Dear colleague,

An electro-absorption modulator has a best length: too short, and its two optical levels have hardly separated; too long, and both have been absorbed. With modal absorption $a_0$ in the on-state and $a_1=r\,a_0$ in the off-state, the largest modulation amplitude is reached at

$$L_*=\frac{\ln r}{a_1-a_0},\qquad \frac{A_*}{P_{\rm in}}=\left(1-\frac1r\right)r^{-1/(r-1)} .$$

The amplitude per unit input power depends on the absorption ratio alone. The derivation follows, then its consequences for choosing and correcting a length, and finally a numerical case for an InGaAsP quantum-well section bonded on silicon.

## Premises and conventions

1. Light travels in one guided mode along $+z$, with no reflection inside the section or at its ends.
2. The drive has two steady states. The on-state transmits more light, the off-state less. I compare the settled output levels.
3. In each state the mode has a power absorption coefficient $a$, uniform along $z$ and independent of the optical power. It refers to power, not to field amplitude.
4. The coefficients satisfy $0<a_0<a_1$, so $r=a_1/a_0>1$. Wavelength, drive voltages and cross-section are held fixed while $L$ varies, so $a_0$ and $a_1$ do not depend on $L$.
5. $P_{\rm in}$ is the power just inside the entrance of the absorbing section, the same in both states.

The optical modulation amplitude is the difference of the two output powers, $A=P_{\rm on}-P_{\rm off}$.

## From absorption to amplitude

By premises 1 and 3, a slice of thickness $dz$ removes the power $aP\,dz$:

$$\frac{dP}{dz}=-aP .$$

Multiplying by $e^{az}$ gives $d(Pe^{az})/dz=0$. The product therefore keeps its entrance value $P_{\rm in}$, and $P(L)=P_{\rm in}e^{-aL}$. Applying this to each state,

$$A(L)=P_{\rm in}\left(e^{-a_0L}-e^{-a_1L}\right).$$

This vanishes at $L=0$, is positive for every $L>0$ because $a_1>a_0$, and tends to zero as $L\to\infty$.

## The optimum length

Differentiate and take out the positive factor $a_0e^{-a_0L}$:

$$\frac{dA}{dL}=P_{\rm in}\left(a_1e^{-a_1L}-a_0e^{-a_0L}\right)
=P_{\rm in}\,a_0e^{-a_0L}\left[r\,e^{-(a_1-a_0)L}-1\right].$$

The sign of the derivative is the sign of the bracket. The bracket starts at $r-1>0$ for $L=0$, decreases strictly with $L$, and tends to $-1$. It therefore crosses zero once. The amplitude rises before that crossing and falls after it, so the crossing is the global maximum over all lengths. Setting the bracket to zero gives

$$e^{(a_1-a_0)L_*}=r,\qquad L_*=\frac{\ln r}{a_1-a_0}=\frac{1}{a_0}\,\frac{\ln r}{r-1}.$$

The same condition can be written $a_0P_{\rm on}=a_1P_{\rm off}$. At the optimum, one more thin slice would remove equal power from both levels. In a shorter device the slice takes more from the off-level, so the difference still grows.

The optimum can also be bracketed without evaluating the logarithm. Write $\ln r=\int_1^r dt/t$. For $1<t<r$ the integrand lies between $1/r$ and $1$, so

$$\frac{r-1}{r}<\ln r<r-1 .$$

Dividing by $a_1-a_0=a_0(r-1)$ gives

$$\frac1{a_1}<L_*<\frac1{a_0}.$$

The best length lies between the absorption lengths of the two states.

## The largest amplitude

Factor the on-level out of the amplitude at $L_*$:

$$\frac{A_*}{P_{\rm in}}=e^{-a_0L_*}\left[1-e^{-(a_1-a_0)L_*}\right].$$

The exponential in the bracket is $1/r$ by the optimum condition. For the prefactor, $a_0L_*=\ln r/(r-1)$, hence $e^{-a_0L_*}=r^{-1/(r-1)}$. Together,

$$M(r)\equiv\frac{A_*}{P_{\rm in}}=\left(1-\frac1r\right)r^{-1/(r-1)}=(r-1)\,r^{-r/(r-1)} .$$

The second form follows from $1-1/r=(r-1)r^{-1}$ and $1+1/(r-1)=r/(r-1)$.

If both absorption coefficients are multiplied by the same factor, $L_*$ is divided by that factor and $M$ stays the same. Stronger absorption at a fixed ratio buys a shorter device, not a larger amplitude.

A larger ratio does raise the amplitude. Take the logarithm of the second form and differentiate:

$$\frac{d\ln M}{dr}=\frac1{r-1}-\frac{(\ln r+1)(r-1)-r\ln r}{(r-1)^2}
=\frac1{r-1}-\frac{r-1-\ln r}{(r-1)^2}=\frac{\ln r}{(r-1)^2}>0 .$$

The two limits fix the range. As $r\to1$, $\ln r/(r-1)\to1$, so $M/(r-1)\to1/e$ and $M\to0$. As $r\to\infty$, $\ln r/(r-1)\to0$, so $M\to1$. Thus $M$ climbs monotonically from zero towards the full input power.

## Extinction and insertion loss at the optimum

The extinction ratio of a section of length $L$ is

$$E(L)=\frac{P_{\rm on}}{P_{\rm off}}=e^{(a_1-a_0)L}.$$

It grows with length without bound, so maximising it does not maximise $A$. At $L_*$ it equals $r$: the best device has an extinction ratio equal to its absorption ratio. In decibels, the extinction and the on-state insertion loss of the absorbing section are

$$E_{\rm dB}=10\log_{10}r,\qquad I_{\rm dB}=\frac{10\log_{10}r}{r-1},$$

so $E_{\rm dB}=(r-1)I_{\rm dB}$. Since $a_0L_*<1$, the optimum insertion loss stays below $10\log_{10}e$, which is 4.34 dB, for every $r>1$.

## Finding the right length from one test device

Suppose you have one section of known length $L$ and know $P_{\rm in}$, $P_{\rm on}$ and $P_{\rm off}$. The exponential law gives $a_0L=\ln(P_{\rm in}/P_{\rm on})$ and $a_1L=\ln(P_{\rm in}/P_{\rm off})$. Their quotient is the absorption ratio and their difference is $\ln(P_{\rm on}/P_{\rm off})$:

$$r=\frac{\ln(P_{\rm in}/P_{\rm off})}{\ln(P_{\rm in}/P_{\rm on})},\qquad
L_*=L\,\frac{\ln r}{\ln(P_{\rm on}/P_{\rm off})}.$$

Because $E(L)$ increases with $L$ and equals $r$ at the optimum, a measured extinction ratio below $r$ says that the section is too short, and one above $r$ says that it is too long.

## The price of a length error

Let the section have length $L_*+u$, with $u>-L_*$. Insert this into $A$ and use $e^{-a_1L_*}=e^{-a_0L_*}/r$:

$$g(u)\equiv\frac{A(L_*+u)}{A_*}=\frac{r\,e^{-a_0u}-e^{-a_1u}}{r-1}.$$

Expand the exponentials to second order. The constant term is $1$. The linear term is proportional to $-ra_0+a_1=0$. The quadratic term is

$$\frac{ra_0^2-a_1^2}{2(r-1)}\,u^2=\frac{a_0^2\,r(1-r)}{2(r-1)}\,u^2=-\frac{a_0a_1}{2}\,u^2 .$$

Hence $g(u)=1-\tfrac12a_0a_1u^2+O(u^3)$. The length scale for the tolerance is the inverse geometric mean of the two absorption coefficients.

Errors of equal size but opposite sign do not cost the same. For $0<u<L_*$,

$$g(u)-g(-u)=\frac{2\left[\sinh(ra_0u)-r\sinh(a_0u)\right]}{r-1}.$$

With $y=a_0u$, the square bracket vanishes at $y=0$ and has the derivative $r[\cosh(ry)-\cosh y]>0$, so it is positive. A section that is too long by $u$ keeps more amplitude than one that is too short by $u$.

## Which absorption coefficient to improve

Let both coefficients change slightly and readjust the length. The change of length contributes nothing at first order because $dA/dL=0$ at the optimum. The explicit derivatives of $A$ give

$$dA_*=L_*\left(P_{\rm off}\,da_1-P_{\rm on}\,da_0\right)=L_*P_{\rm off}\left(da_1-r\,da_0\right).$$

A small reduction of the on-state absorption is therefore worth $r$ times as much as an equally large increase of the off-state absorption.

This matters when part of the loss does not respond to the drive. Let the quantum wells have material absorption $\alpha_0$ and $\alpha_1$, with $\alpha_1>\alpha_0>0$. Let $\Gamma$ be the ratio of modal to material absorption, taken equal in both states, and let $b\ge0$ be a background loss per length common to both. Then

$$a_0=\Gamma\alpha_0+b,\qquad a_1=\Gamma\alpha_1+b,\qquad
\frac{dr}{db}=-\frac{\Gamma(\alpha_1-\alpha_0)}{(\Gamma\alpha_0+b)^2}<0 .$$

The difference $a_1-a_0$ does not contain $b$, while $r$ falls as $b$ grows. Background loss thus lowers $M(r)$ and, through $L_*=\ln r/(a_1-a_0)$, also shortens the optimum device.

A loss outside the section acts differently. If it multiplies both levels by the same length-independent factor, it multiplies $A(L)$ by that factor and leaves $L_*$ unchanged.

## A numerical case

Consider a model InGaAsP quantum-well section bonded on a silicon waveguide and operated at 1310 nm, with $P_{\rm in}$ = 2 mW. The following parameters are assumed:

- material absorption $\alpha_0$ = 300 cm⁻¹ and $\alpha_1$ = 2000 cm⁻¹;
- modal-to-material ratio $\Gamma$ = 0.1;
- background loss $b$ = 5 cm⁻¹.

The results below belong to this model.

The modal coefficients are $a_0$ = 35 cm⁻¹ and $a_1$ = 205 cm⁻¹, so $r$ = 5.86. The optimum length is

$L_*$ = 104 µm,

between the absorption lengths $1/a_1$ = 48.8 µm and $1/a_0$ = 286 µm. The largest normalised amplitude is $M$ = 0.576, which gives $A_*$ = 1.15 mW. The insertion loss is 1.58 dB.

Half and twice the optimum length show the competition between extinction and loss:

| Length | $L$ (µm) | $P_{\rm on}$ (mW) | $P_{\rm off}$ (mW) | $A$ (mW) | Extinction (dB) |
|---|---|---|---|---|---|
| $L_*/2$ | 52.0 | 1.67 | 0.689 | 0.978 | 3.84 |
| $L_*$ | 104 | 1.39 | 0.237 | 1.15 | 7.68 |
| $2L_*$ | 208 | 0.966 | 0.0282 | 0.938 | 15.4 |

The extinction doubles from each row to the next, while the amplitude is largest in the middle row.

Optical power is plotted against section length for the two output levels and their difference $A$, with $P_{\rm in}$ = 2 mW, $a_0$ = 35 cm⁻¹ and $a_1$ = 205 cm⁻¹ held fixed. The amplitude rises steeply to its maximum at $L_*$ and falls more slowly beyond it, approaching the on-level as the off-level dies out.

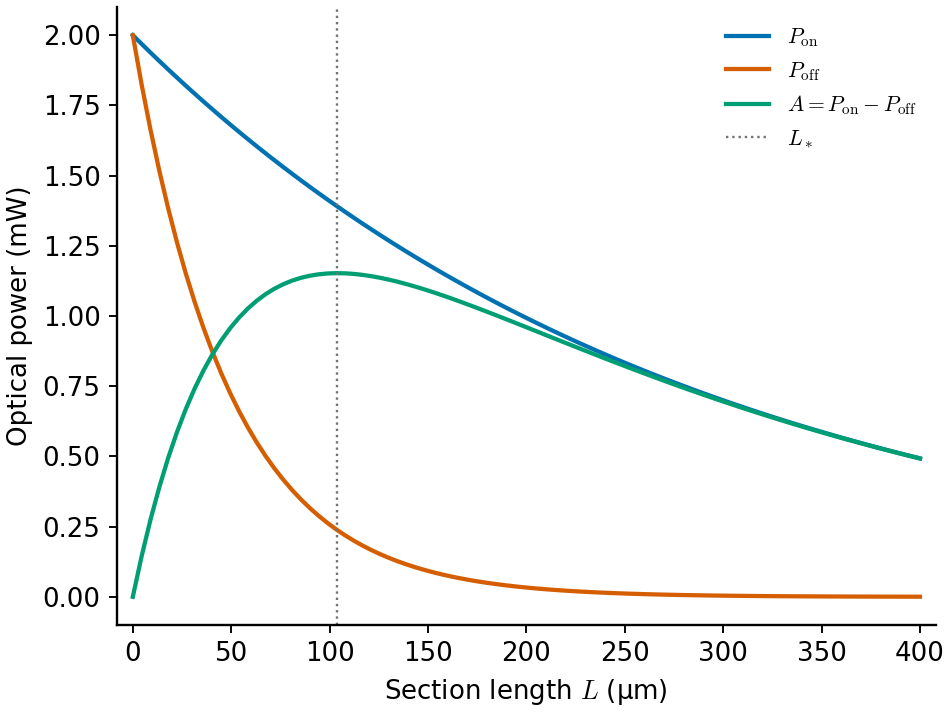

For a length error of 20 µm, the full expression for $g$ gives an amplitude loss of 1.23 % if the section is too long and 1.69 % if it is too short. The quadratic term alone gives 1.44 % for either sign.

Setting $b=0$ in the same model raises the absorption ratio to 6.67, the normalised amplitude to 0.608 and the optimum length to 112 µm. Reducing the background loss therefore calls for a longer section as well as giving a larger amplitude.